# Capillary limit of a wick fed from its rim: is the factor 8 or 4?

**Question.** I want to cool a circular hot spot by evaporating HFE-7100 from a copper inverse-opal layer that covers it. Liquid enters the layer at the rim of the disc and evaporates evenly over its whole top surface. For the heat flux at which the middle dries out I was given

$$q_{\max}=\frac{8\,\sigma\rho_l h_{fg}K\,t}{\mu_l\,r_p R^2}.$$

My own estimate takes the liquid speed at the rim, applies Darcy's law over the distance $R$, and equates the pressure drop to $2\sigma/r_p$. That gives the same expression with a factor of four instead of eight. Which factor is right, and what has to be assumed to get it?

---

**Answer.** The factor is 8. The liquid slows down in proportion to $r$ on its way inward, because part of it evaporates at every radius. Using the rim speed all the way to the centre doubles the pressure drop and halves the limit. Here is the full derivation.

## Premises and conventions

The wick is a flat disc of radius $R$ and thickness $t$. I use cylindrical coordinates with $z=0$ at the solid base and $z=t$ at the evaporating surface. The heat flux $q$ is counted per unit of base area. Velocities are Darcy velocities, meaning volume flow per unit of total cross-section, solid included.

1. The state is steady and axisymmetric. The liquid has constant density $\rho_l$, viscosity $\mu_l$, surface tension $\sigma$ and latent heat $h_{fg}$ per unit mass.
2. The liquid arrives at the evaporation temperature, and all the heat goes into evaporation, uniformly over the disc.
3. The wick is saturated with liquid, free of bubbles, and has a uniform isotropic permeability $K$. The flow is creeping, so Darcy's law $\mathbf v=-(K/\mu_l)\nabla p$ applies. Gravity is left out.
4. The base is impermeable. The rim delivers liquid at the same speed at every height $z$.
5. The vapour has the same pressure $p_v$ everywhere above the wick. At the upper edge of the rim the liquid surface is flat, so the liquid pressure there is also $p_v$.
6. The wick opens to the vapour through circular throats of radius $r_p$ with short cylindrical walls. The liquid wets these walls perfectly (zero contact angle). Each meniscus is a spherical cap, and surface tension alone supports the pressure difference across it.

"Dry-out" means that the menisci can no longer hold the liquid in these throats, so that no steady, fully wetted state exists.

## Step 1: how fast the liquid must flow

Evaporation removes a mass $q/h_{fg}$ per unit area and time. The liquid must therefore reach the top surface with the vertical velocity

$$v_z(r,t)=\frac{q}{\rho_l h_{fg}}.$$

Now take the part of the wick inside radius $r$. Everything that evaporates from its top must enter through its side wall, which has area $2\pi r t$. If $u(r)$ is the inward speed averaged over the thickness, then

$$2\pi r\,t\,\rho_l\,u(r)=\int_0^r\frac{q}{h_{fg}}\,2\pi r'\,dr'=\frac{\pi r^2 q}{h_{fg}},$$

and so

$$u(r)=\frac{q\,r}{2\rho_l h_{fg}t}.$$

The speed is greatest at the rim and falls linearly to zero at the centre.

## Step 2: the pressure field

For constant density, conservation of volume reads $\nabla\cdot\mathbf v=0$. With Darcy's law and uniform $K$ and $\mu_l$, this becomes Laplace's equation:

$$\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial p}{\partial r}\right)+\frac{\partial^2p}{\partial z^2}=0.$$

Try the polynomial

$$p(r,z)=C+A\,(r^2-2z^2).$$

The radial and vertical terms of the equation are then equal and opposite, so the equation is satisfied. The boundary conditions follow in turn:

- **Base.** $\partial p/\partial z=-4Az$ vanishes at $z=0$, so no liquid crosses the base.
- **Top.** The vertical velocity at $z=t$ is $4AKt/\mu_l$. Equating it to $q/(\rho_l h_{fg})$ gives
$$A=\frac{\mu_l q}{4K\rho_l h_{fg}t}.$$
- **Rim.** The inward speed is $(K/\mu_l)\,\partial p/\partial r=2AKr/\mu_l=qr/(2\rho_l h_{fg}t)$. It is the same at every height, as premise 4 requires, and it agrees with the mass balance of Step 1.

There is no other solution apart from the choice of $C$. The difference $\varphi$ of two solutions obeys Laplace's equation and has zero normal derivative on the whole boundary. The divergence theorem then gives

$$\int|\nabla\varphi|^2\,dV=\oint\varphi\,\frac{\partial\varphi}{\partial n}\,dS=0,$$

so $\varphi$ is a constant. Premise 5, $p(R,t)=p_v$, fixes that constant.

## Step 3: the suction each meniscus must hold

A meniscus at radius $r$ has vapour at $p_v$ on one side and liquid at $p(r,t)$ on the other. Call the difference the suction $S$:

$$S(r)=p_v-p(r,t)=A\,(R^2-r^2).$$

The term in $z$ has cancelled, because both pressures are taken at the height $z=t$. The suction is zero at the rim and greatest at the centre:

$$S(0)=AR^2=\frac{\mu_l q R^2}{4K\rho_l h_{fg}t}.$$

## Step 4: the most a meniscus can hold

Consider a meniscus attached to the circular mouth of a throat and sagging into it by a depth $g$. As a spherical cap on a circle of radius $r_p$, it has area and displaced liquid volume

$$\mathcal A=\pi(r_p^2+g^2),\qquad \mathcal V=\frac{\pi g\,(3r_p^2+g^2)}{6}.$$

Let the sag grow by a small amount $dg$ while the edge stays in place. The wetted wall area does not change, so in equilibrium the work of the pressure difference equals the gain in surface energy, $S\,d\mathcal V=\sigma\,d\mathcal A$. With

$$\frac{d\mathcal A}{dg}=2\pi g,\qquad \frac{d\mathcal V}{dg}=\frac{\pi}{2}(r_p^2+g^2),$$

this gives

$$S=\frac{4\sigma g}{r_p^2+g^2}.$$

Since $(r_p-g)^2\ge0$, we have $2r_pg\le r_p^2+g^2$, and therefore

$$S\le\frac{2\sigma}{r_p},$$

with equality at $g=r_p$. At that depth the meniscus is a hemisphere, tangent to the throat wall. This is the zero contact angle of premise 6, so the edge can stay at the mouth until the maximum is reached. As $g$ grows from 0 to $r_p$, the suction takes every value from 0 to $2\sigma/r_p$.

## Step 5: the limit

A fully wetted steady state needs $S(r)\le2\sigma/r_p$ at every radius. Since $S$ is greatest at the centre, the condition there covers the whole disc:

$$\frac{\mu_l qR^2}{4K\rho_l h_{fg}t}\le\frac{2\sigma}{r_p}.$$

If it is met, Step 4 supplies a sag between 0 and $r_p$ for every meniscus, so the wetted state exists. If it is violated, the menisci at the centre cannot hold the required suction. Solving the equality for $q$ gives

$$\boxed{\,q_{\max}=\frac{8\,\sigma\rho_l h_{fg}K\,t}{\mu_l\,r_pR^2}\,}$$

The 8 is a product of three factors of 2:

- one from the two equal curvatures of a spherical meniscus;
- one from the ratio of disc area to side-wall area, $\pi r^2/(2\pi rt)=r/(2t)$;
- one from integrating a speed that grows linearly with $r$.

## Where the 4 came from

The rim speed is $u(R)=qR/(2\rho_l h_{fg}t)$. Keeping it constant over the distance $R$ gives

$$\Delta p=\frac{\mu_l}{K}\,u(R)\,R=\frac{\mu_l qR^2}{2K\rho_l h_{fg}t}=2AR^2,$$

which is twice the drop found in Step 3. The mean of $u(r)$ along a radius is $u(R)/2$, and using that mean restores the factor 8.

The suction $S$, divided by its largest possible value $2\sigma/r_p$, is plotted against $r/R$ for both estimates, with the flux held at the $q_{\max}$ of the boxed formula. With the speed proportional to $r$, the suction just reaches the limit at the centre. With the rim speed kept constant, it crosses the limit already at $r=R/2$ and reaches twice the limit at the centre.

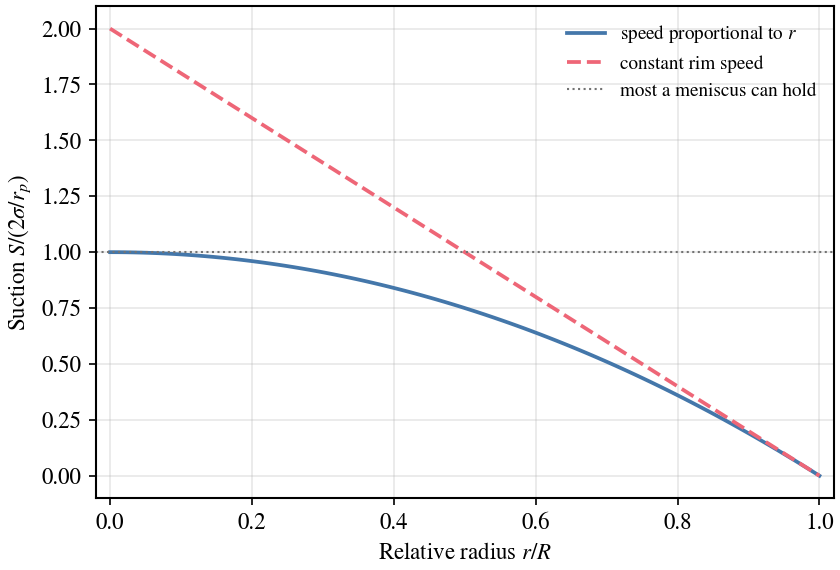

## Three consequences

**The total power does not depend on the disc radius.** Multiplying by the disc area gives

$$Q_{\max}=\pi R^2q_{\max}=\frac{8\pi\,\sigma\rho_l h_{fg}K\,t}{\mu_l r_p}.$$

For a given liquid and wick, a disc of twice the radius carries the same power at a quarter of the flux.

**Larger pores raise the limit if the pore shape is kept.** In creeping flow through a fixed geometry, the pore size is the one length on which $K$ can depend. Enlarging all pore dimensions by a factor $\lambda$ therefore multiplies $K$ by $\lambda^2$ and $r_p$ by $\lambda$. At fixed $t$ and $R$, the limit grows in proportion to $\lambda$.

**The rim condition matters through $t^2/R^2$.** Premise 5 fixes the pressure at the upper edge of the rim. Suppose instead that the pressure averaged over the height of the rim equals $p_v$. The average of $z^2$ over the thickness is $t^2/3$, so

$$S(0)=A\left(R^2-\frac{2t^2}{3}\right)+2At^2=A\left(R^2+\frac{4t^2}{3}\right).$$

The limit is then divided by $1+4t^2/(3R^2)$.

## Numbers for a hot spot

Take a hot spot of radius $R=$ 200 µm under a layer of thickness $t=$ 20 µm. The other inputs are assumed parameters of a model hydrofluoroether coolant in a model copper inverse opal, so the results belong to this model and are not measured properties of HFE-7100:

| Assumed parameter | Value |
|---|---|
| surface tension $\sigma$ | 10 mN/m |
| liquid density $\rho_l$ | 1400 kg/m³ |
| latent heat $h_{fg}$ | 110 kJ/kg |
| viscosity $\mu_l$ | 0.4 mPa s |
| permeability $K$ | 0.1 µm² |
| throat radius $r_p$ | 1 µm |

The menisci can hold at most $2\sigma/r_p=$ 20 kPa. Inserting the values in the boxed formula gives

$q_{\max}=$ 154 W/cm².

Over the whole disc this is a power of 194 mW, and the liquid enters at the rim with a Darcy speed of 50 mm/s. With the height-averaged rim condition, the limit would be 152 W/cm². The estimate with constant rim speed would have given 77 W/cm².